# The Casimir operator of U(2l+1) and a sum rule for an open shell

A spin-independent potential, such as the field of a semiconductor host at an impurity ion, acts within an open shell through unit tensor operators $U^{(k)}$. We prove that a weighted sum of their squares is fixed by the number of electrons $N$ and the total spin $S$. On every state of the configuration $l^N$ with spin $S$,

$$\sum_{k=0}^{2l}(2k+1)\,U^{(k)}\cdot U^{(k)}=N(2l+1)-\frac{N(N-4)}{2}-2S(S+1).$$

We first identify the left side with the Casimir operator of the group $\mathrm U(2l+1)$, and then evaluate that operator from the anticommutation rules of the electrons. The result becomes a sum rule for reduced matrix elements, which we apply to the $^6S$ term of an Fe³⁺ impurity.

## 1. Premises and conventions

**One shell.** All $N$ electrons occupy one shell with orbital quantum number $l\ge1$ and a common radial function. The shell has $n=2l+1$ orthonormal orbitals, so $0\le N\le 2n$. The letters $i,j,r,s$ label the orbitals by their magnetic quantum numbers, from $-l$ to $l$. The letters $\sigma,\tau$ label the spin directions $\uparrow,\downarrow$.

**Fermions.** The operator $a^\dagger_{i\sigma}$ creates an electron in orbital $i$ with spin $\sigma$, and $a_{i\sigma}$ removes it. They obey

$$a_{i\sigma}a^\dagger_{j\tau}+a^\dagger_{j\tau}a_{i\sigma}=\delta_{ij}\delta_{\sigma\tau},\qquad a_{i\sigma}a_{j\tau}+a_{j\tau}a_{i\sigma}=0. \tag{1}$$

Let each Greek letter $\alpha,\beta,\mu,\nu$ stand for an orbital and a spin together. Applying (1) to both orders of a product of two pairs, the terms with four operators cancel and leave

$$[a^\dagger_\alpha a_\beta,\;a^\dagger_\mu a_\nu]=\delta_{\beta\mu}\,a^\dagger_\alpha a_\nu-\delta_{\alpha\nu}\,a^\dagger_\mu a_\beta. \tag{2}$$

**Basis states.** Angular momenta are in units of $\hbar$. We use the orthonormal basis $|\gamma LM\,SM_S\rangle$, where $L$ and $S$ are the total orbital momentum and spin, and $M$ and $M_S$ their projections. A *term*, written $^{2S+1}L$, is the set of states with given $\gamma,L,S$. The label $\gamma$ separates terms with equal $L$ and $S$. No Hamiltonian is assumed.

**Reduced matrix elements.** With Condon–Shortley phases, the Wigner–Eckart theorem for an orbital tensor operator of rank $k$ reads

$$\langle\gamma'L'M'|T^{(k)}_q|\gamma LM\rangle=(-1)^{L'-M'}\begin{pmatrix}L'&k&L\\-M'&q&M\end{pmatrix}\langle\gamma'L'\|T^{(k)}\|\gamma L\rangle. \tag{3}$$

The reduction is made in orbital space, at fixed $S$ and $M_S$.

**The 3j symbols.** The bracketed symbol in (3) is real and vanishes unless its lower entries add to zero. Exchanging two columns, or reversing the signs of all lower entries, multiplies it by $(-1)^{j_1+j_2+j_3}$, where $j_1,j_2,j_3$ are the upper entries. For upper entries that satisfy the triangle condition, the orthogonality relations are

$$\sum_{m_1m_2}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\begin{pmatrix}j_1&j_2&j_3'\\m_1&m_2&m_3'\end{pmatrix}=\frac{\delta_{j_3j_3'}\delta_{m_3m_3'}}{2j_3+1}, \tag{4}$$

$$\sum_{j_3m_3}(2j_3+1)\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\begin{pmatrix}j_1&j_2&j_3\\m_1'&m_2'&m_3\end{pmatrix}=\delta_{m_1m_1'}\delta_{m_2m_2'}. \tag{5}$$

By the column symmetry, any column can play the part of the third.

## 2. The generators and the Casimir operator

Define the operator that moves an electron from orbital $j$ to orbital $i$ and keeps its spin:

$$E_{ij}=\sum_\sigma a^\dagger_{i\sigma}a_{j\sigma},\qquad E_{ij}^\dagger=E_{ji}.$$

The diagonal operator $E_{ii}$ counts the electrons in orbital $i$, so the number operator is $\hat N=\sum_iE_{ii}$. A spin-independent one-electron operator with orbital matrix $x$ acts on the shell as $\sum_{ij}x_{ij}E_{ij}$. Equation (2) gives

$$[E_{rs},E_{ij}]=\delta_{si}E_{rj}-\delta_{rj}E_{is}. \tag{6}$$

These are the commutation rules of the $n\times n$ matrices that have a single entry 1 and zeros elsewhere. The Hermitian combinations of the $E_{ij}$ therefore generate $\mathrm U(n)$, the group of unitary mixings of the $n$ orbitals.

A Casimir operator is one that is built from the generators and commutes with all of them. The quadratic one is

$$\hat C=\sum_{ij}E_{ij}E_{ji}. \tag{7}$$

To verify that it commutes, apply (6) to each factor in turn:

$$[E_{rs},\hat C]=\Big(\sum_jE_{rj}E_{js}-\sum_iE_{is}E_{ri}\Big)+\Big(\sum_iE_{is}E_{ri}-\sum_jE_{rj}E_{js}\Big)=0.$$

## 3. The same operator in terms of unit tensors

The one-electron unit tensor $u^{(k)}$ is defined by $\langle l\|u^{(k)}\|l\rangle=1$. By (3), its components are the real matrices

$$\big(u^{(k)}_q\big)_{ij}=(-1)^{l-i}\begin{pmatrix}l&k&l\\-i&q&j\end{pmatrix}. \tag{8}$$

The triangle condition allows $k=0,1,\dots,2l$, and $q$ runs from $-k$ to $k$. This makes $\sum_k(2k+1)=n^2$ matrices, as many as there are generators. Summing over the electrons gives

$$U^{(k)}_q=\sum_{ij}\big(u^{(k)}_q\big)_{ij}E_{ij}. \tag{9}$$

We need three properties of the matrices (8).

**Adjoint.** In the element $(u^{(k)}_{-q})_{ji}$, reverse the lower signs of the 3j symbol and exchange its outer columns. The two sign factors cancel, and the symbol becomes that of (8). The prefactors differ by $(-1)^{i-j}$, which is $(-1)^q$ for a nonzero element. Hence $(u^{(k)}_{-q})_{ji}=(-1)^q(u^{(k)}_q)_{ij}$, and

$$U^{(k)\dagger}_q=(-1)^qU^{(k)}_{-q}.$$

**Orthogonality.** Equation (4) gives

$$\operatorname{tr}\big(u^{(k)\dagger}_qu^{(k')}_{q'}\big)=\frac{\delta_{kk'}\delta_{qq'}}{2k+1}. \tag{10}$$

The $n^2$ matrices thus form a basis for all $n\times n$ matrices. Since (8) gives $(u^{(0)}_0)_{ij}=\delta_{ij}/\sqrt n$, equation (10) also shows that those with $k\ge1$ are traceless.

**Completeness.** Equation (5) gives

$$\sum_{kq}(2k+1)\big(u^{(k)}_q\big)_{ij}\big(u^{(k)}_q\big)_{rs}=\delta_{ir}\delta_{js}. \tag{11}$$

The phase $(-1)^{2l-i-r}$ from the two prefactors equals 1 when $i=r$, so it drops out.

The scalar product of a tensor with itself is defined by the first equality below. The second follows from the adjoint relation, and the third from renaming $q$ as $-q$:

$$U^{(k)}\cdot U^{(k)}=\sum_q(-1)^qU^{(k)}_qU^{(k)}_{-q}=\sum_qU^{(k)}_qU^{(k)\dagger}_q=\sum_qU^{(k)\dagger}_qU^{(k)}_q. \tag{12}$$

Insert (9) into the middle form, multiply by $2k+1$ and sum over $k$. The adjoint turns $E_{rs}$ into $E_{sr}$, and the numerical coefficient is the sum (11):

$$\sum_{k=0}^{2l}(2k+1)\,U^{(k)}\cdot U^{(k)}=\sum_{ijrs}\delta_{ir}\delta_{js}\,E_{ij}E_{sr}=\sum_{ij}E_{ij}E_{ji}=\hat C. \tag{13}$$

This is the first half of the result. The weights $2k+1$ compensate for the normalisation in (10).

## 4. The eigenvalue

To evaluate $\hat C$ we compare it with the corresponding operator for spin. Define

$$K_{\sigma\tau}=\sum_ia^\dagger_{i\sigma}a_{i\tau},\qquad \hat C_{\rm spin}=\sum_{\sigma\tau}K_{\sigma\tau}K_{\tau\sigma}.$$

The operator $K_{\sigma\tau}$ changes the spin of an electron and keeps its orbital. By (2),

$$[E_{ij},K_{\sigma\tau}]=a^\dagger_{i\sigma}a_{j\tau}-a^\dagger_{i\sigma}a_{j\tau}=0.$$

In terms of the total spin operators,

$$K_{\uparrow\uparrow}=\tfrac12\hat N+S_z,\qquad K_{\downarrow\downarrow}=\tfrac12\hat N-S_z,\qquad K_{\uparrow\downarrow}=S_+,\qquad K_{\downarrow\uparrow}=S_-.$$

Every $E_{ij}$, and with it every $U^{(k)}_q$, therefore conserves $N$, $S$ and $M_S$.

**Step 1: evaluate the spin operator.** Insert the four components and use $\mathbf S^2=S_z^2+\tfrac12(S_+S_-+S_-S_+)$:

$$\hat C_{\rm spin}=\tfrac12\hat N^2+2S_z^2+S_+S_-+S_-S_+=\tfrac12\hat N^2+2\,\mathbf S^2. \tag{14}$$

**Step 2: reorder the orbital operator.** Written out,

$$\hat C=\sum_{ij\sigma\tau}a^\dagger_{i\sigma}a_{j\sigma}a^\dagger_{j\tau}a_{i\tau}.$$

By (1), the middle pair equals $\delta_{\sigma\tau}-a^\dagger_{j\tau}a_{j\sigma}$. In the term with the Kronecker delta, the free sum over $j$ gives a factor $n$. Thus

$$\hat C=n\hat N-\hat X,\qquad \hat X=\sum_{ij\sigma\tau}a^\dagger_{i\sigma}a^\dagger_{j\tau}a_{j\sigma}a_{i\tau}. \tag{15}$$

**Step 3: reorder the spin operator.** In the same way,

$$\hat C_{\rm spin}=\sum_{ij\sigma\tau}a^\dagger_{i\sigma}a_{i\tau}a^\dagger_{j\tau}a_{j\sigma}.$$

The middle pair now equals $\delta_{ij}-a^\dagger_{j\tau}a_{i\tau}$, and the free sum over $\tau$ gives a factor 2:

$$\hat C_{\rm spin}=2\hat N-\sum_{ij\sigma\tau}a^\dagger_{i\sigma}a^\dagger_{j\tau}a_{i\tau}a_{j\sigma}=2\hat N+\hat X. \tag{16}$$

The last equality exchanges the two annihilation operators, which changes the sign by (1). Through this sign the Pauli principle ties the orbital operator to the spin.

**Step 4: add.** The two-electron operator $\hat X$ cancels between (15) and (16):

$$\hat C+\hat C_{\rm spin}=(n+2)\hat N.$$

With (14) this becomes the operator identity

$$\hat C=(n+2)\hat N-\tfrac12\hat N^2-2\,\mathbf S^2.$$

Every state of $l^N$ with spin $S$ is therefore an eigenstate of $\hat C$. Using $2N-\tfrac12N^2=-\tfrac12N(N-4)$, its eigenvalue is

$$\boxed{C(N,S)=N(2l+1)-\frac{N(N-4)}{2}-2S(S+1)} \tag{17}$$

It does not depend on $\gamma$, $L$, $M$ or $M_S$.

## 5. A check from the occupation numbers

The eigenvalue can also be found from (6) and one determinant. For this section, number the orbitals $1,\dots,n$. Put spin-up electrons into the first $N_\uparrow$ orbitals and spin-down electrons into the first $N_\downarrow\le N_\uparrow$. The operator $S_+$ annihilates this state, so $S=M_S$, which gives $N_\uparrow=N/2+S$ and $N_\downarrow=N/2-S$.

Call the orbital occupations $\lambda_r$; they are 2, 1 or 0. For $r<s$ the operator $E_{rs}$ annihilates the state, because any electron it could move would land in a filled place. Such a state is called a highest-weight state, and the list of the $\lambda_r$ labels its irreducible representation of $\mathrm U(n)$.

On this state, for $r<s$, the product $E_{sr}E_{rs}$ gives zero. The product $E_{rs}E_{sr}$ may then be replaced by the commutator $E_{rr}-E_{ss}$. Hence

$$C=\sum_r\lambda_r^2+\sum_{r<s}(\lambda_r-\lambda_s)=\sum_r\lambda_r(\lambda_r+n+1-2r).$$

The first electron in orbital $r$ contributes $n+2-2r$, and the second adds $n+4-2r$. The two arithmetic series sum to

$$C=N_\uparrow(n+1-N_\uparrow)+N_\downarrow(n+3-N_\downarrow).$$

Substituting $N_\uparrow$ and $N_\downarrow$ reproduces (17).

## 6. The sum rule

Let $W_k$ be the expectation value of $U^{(k)}\cdot U^{(k)}$ in a state $|\gamma LM\,SM_S\rangle$. By the last form in (12), it is a sum of squared norms:

$$W_k=\sum_q\big\|\,U^{(k)}_q|\gamma LM\,SM_S\rangle\big\|^2\ge0. \tag{18}$$

Expand each vector in the basis states. Since $U^{(k)}_q$ conserves $N$, $S$ and $M_S$, the states of $l^N$ with the same $S$ and $M_S$ suffice. By (3), each squared coefficient is a squared 3j symbol times a squared reduced matrix element. By (4), the squared 3j symbols summed over $q$ and $M'$ give $1/(2L+1)$. Therefore

$$W_k=\frac{R_k}{2L+1},\qquad R_k=\sum_{\gamma'L'}\big|\langle\gamma'L'S\|U^{(k)}\|\gamma LS\rangle\big|^2. \tag{19}$$

The expectation value of (13) is $\sum_k(2k+1)W_k=C(N,S)$. Multiplying by $2L+1$ gives the sum rule out of any term:

$$\boxed{\sum_{k=0}^{2l}(2k+1)\sum_{\gamma'L'}\big|\langle\gamma'L'S\|U^{(k)}\|\gamma LS\rangle\big|^2=(2L+1)\,C(N,S)} \tag{20}$$

The inner sum includes the starting term itself.

**The two lowest ranks.** Rank 0 is $U^{(0)}_0=\hat N/\sqrt n$. For rank 1, the one-electron angular momentum has the reduced matrix element $\sqrt{l(l+1)n}$, so $U^{(1)}=\mathbf L/\sqrt{l(l+1)n}$. It follows that

$$W_0=\frac{N^2}{n},\qquad W_1=\frac{L(L+1)}{l(l+1)n}. \tag{21}$$

Subtracting $W_0$ from $C$ leaves the total strength of the anisotropic ranks:

$$Q\equiv\sum_{k=1}^{2l}(2k+1)W_k=\frac{(n+2)\,N(2n-N)}{2n}-2S(S+1). \tag{22}$$

This is unchanged when $N$ is replaced by $2n-N$. A shell with $N$ holes thus has the same $Q$ as one with $N$ electrons of the same total spin.

**When the anisotropic strength vanishes.** At fixed $N$, the value of $Q$ falls as $S$ rises. For $N\le n$ the largest spin is $S=N/2$, and there (22) becomes

$$Q=\frac{(n+1)\,N(n-N)}{n}.$$

This is zero at $N=0$ and $N=n$, and positive in between. Together with the electron–hole symmetry, this shows that $Q$ vanishes in three cases and no others: the empty shell, the full shell, and the half-filled shell of maximum spin. In these cases the non-negative norms in (18) add to zero for $k\ge1$. Every $U^{(k)}_q$ with $k\ge1$ then annihilates the state.

Zero spin and the largest spin $S=N/2$ give the upper and lower bounds on $Q$, plotted from (22) for a $d$ shell ($l=2$) up to half filling, with $N$ treated as continuous; the other half is the mirror image. The upper bound, attained only for even $N$, rises all the way to half filling, while the lower bound passes through a maximum and returns to zero at $N=5$. The points mark the three spins of $d^5$, with $Q$ equal to 16 for $S=1/2$, 10 for $S=3/2$ and zero for $S=5/2$.

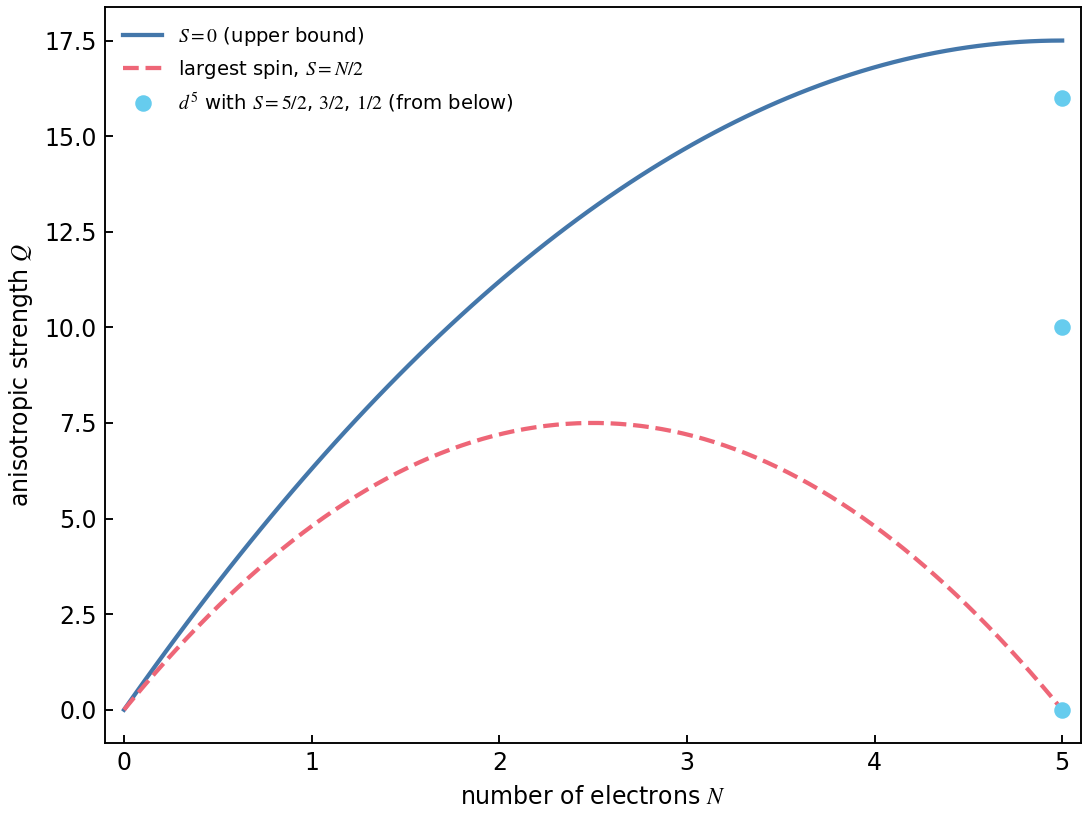

## 7. Coupling to a crystal field

Let a spin-independent potential have the Hermitian matrix $v$ within the shell. By (10) it can be expanded as $v=\sum_{kq}b_{kq}u^{(k)}_q$. Its action on the $N$ electrons is

$$V=\bar v\hat N+V',\qquad V'=\sum_{k\ge1}\sum_qb_{kq}U^{(k)}_q,$$

where $\bar v=\operatorname{tr}v/n$ is the mean orbital energy. We measure the coupling of a term to the anisotropic part by the mean square

$$\Gamma^2=\frac1{2L+1}\sum_M\big\|\,V'|\gamma LM\,SM_S\rangle\big\|^2.$$

This counts the matrix elements of $V'$ both within the term and to other terms.

Expand in basis states again and apply (3). The sum now runs over $M$ and $M'$, so (4) removes all cross terms between different pairs $(k,q)$ and supplies a factor $1/(2k+1)$. With (19),

$$\Gamma^2=\sum_{k\ge1}g_kW_k,\qquad g_k=\frac{1}{2k+1}\sum_q|b_{kq}|^2. \tag{23}$$

By (10), $g_k$ is the trace of the square of the rank-$k$ part of $v$. The field thus enters through the $g_k$, and the ion through the $W_k$, whose weighted sum is fixed by (22). A term with $Q=0$ consists of eigenstates of $V$ with the common eigenvalue $N\bar v$, whatever the symmetry or strength of the field.

## 8. Illustration: the ⁶S term of Fe³⁺ (3d⁵)

We model an Fe³⁺ impurity in a semiconductor as a $3d^5$ shell in a spin-independent field, so that $l=2$ and $n=N=5$. Equations (17) and (22) give:

| Spin | $C$ | $W_0$ | $Q$ |
|---|---|---|---|
| Sextet, $S=5/2$ | 5 | 5 | 0 |
| Quartets, $S=3/2$ | 15 | 5 | 10 |
| Doublets, $S=1/2$ | 21 | 5 | 16 |

**The sextet.** There is one determinant with $M_S=5/2$, the state $|\Phi\rangle$ with a spin-up electron in each orbital. The Pauli principle blocks every move between orbitals, so $E_{ij}|\Phi\rangle=\delta_{ij}|\Phi\rangle$. Hence $L=0$, and the term is $^6S$. Inserting this action into (7) gives $C=n$, in agreement with the table.

The rank-0 element $\langle{}^6S\|U^{(0)}\|{}^6S\rangle=N/\sqrt n$ equals 2.236, and its square exhausts the sum rule (20). All reduced matrix elements of ranks 1 to 4 out of $^6S$ vanish.

**Reversing one spin.** To compare the sextet with a term of nonzero $Q$, we construct the states with $M_S=3/2$. For any $5\times5$ matrix $T$, define

$$|T\rangle=\sum_{ij}T_{ij}\,a^\dagger_{i\downarrow}a_{j\uparrow}|\Phi\rangle.$$

The determinants in this sum are orthonormal, so $\langle T|T\rangle=\operatorname{tr}(T^\dagger T)$. Commuting operators through to $|\Phi\rangle$ with (2) gives

$$\sum_{ij}x_{ij}E_{ij}\,|T\rangle=\big|\,[x,T]\,\big\rangle+(\operatorname{tr}x)\,|T\rangle,\qquad S_+|T\rangle=(\operatorname{tr}T)\,|\Phi\rangle. \tag{24}$$

The orbital angular momentum matrices are traceless, so they act on $T$ by commutation. The choice $T=\sqrt{2L+1}\,u^{(L)}_M$ therefore gives a normalised state with quantum numbers $L$ and $M$. For $L=0$ it is proportional to $S_-|\Phi\rangle$ and belongs to $^6S$. For $L=1,\dots,4$ the matrix is traceless, so $S_+$ annihilates the state and $S=3/2$. These are the terms $^4P$, $^4D$, $^4F$ and $^4G$.

Take $M=0$, for which $T$ is diagonal with entries $t_i$. Then $[x,T]_{ij}=x_{ij}(t_j-t_i)$, and (18) becomes, for $k\ge1$,

$$W_k=\sum_{ij}\begin{pmatrix}2&k&2\\-i&i-j&j\end{pmatrix}^2(t_i-t_j)^2. \tag{25}$$

For $^6S$ all the $t_i$ are equal, and each $W_k$ in (25) vanishes, as found above. For $^4G$ the $t_i$ form the unit vector along $(1,-4,6,-4,1)$. Equations (19), (21) and (25) give:

| Rank $k$ | $(2k+1)W_k$ for $^6S$ | $(2k+1)W_k$ for $^4G$ | $R_k$ for $^4G$ |
|---|---|---|---|
| 0 | 5.000 | 5.000 | 45.000 |
| 1 | 0 | 2.000 | 6.000 |
| 2 | 0 | 1.429 | 2.571 |
| 3 | 0 | 3.000 | 3.857 |
| 4 | 0 | 3.571 | 3.571 |

The weighted entries for $^4G$ add to 15.000, the value of $C$ for a quartet. Correspondingly, $\sum_k(2k+1)R_k$ equals 135, which is $2L+1=9$ times that value, as (20) requires.

**The coupling in energy units.** Place the ion on a model tetrahedral site with an assumed orbital splitting $\Delta$ of 0.5 eV. With the orbitals ordered from $-2$ to $2$, we take the field to be

$$v=-\frac{\Delta}{10}\begin{pmatrix}1&0&0&0&5\\0&-4&0&0&0\\0&0&6&0&0\\0&0&0&-4&0\\5&0&0&0&1\end{pmatrix}.$$

It has two levels at $-3\Delta/5$ and three at $2\Delta/5$, so $\bar v=0$. By (8) it is proportional to $u^{(4)}_0+\sqrt{5/14}\,\big(u^{(4)}_4+u^{(4)}_{-4}\big)$ and thus has pure rank 4. Its strength is $g_4=\operatorname{tr}v^2=6\Delta^2/5$, or 0.300 eV², and (23) reduces to $\Gamma^2=g_4W_4$.

For $^4G$, the sum rule and (21) give a bound without any further matrix element. Since $W_2$ and $W_3$ are non-negative, $9W_4\le Q-3W_1$, so $\Gamma$ is at most 0.516 eV. The value of $W_4$ from (25) gives a coupling $\Gamma$ of 0.345 eV in this model.

For $^6S$, the same sum rule gives $Q=0$ and hence $\Gamma=0$. Within the $3d^5$ shell, this field neither splits the sextet nor mixes it with another term, at any value of $\Delta$.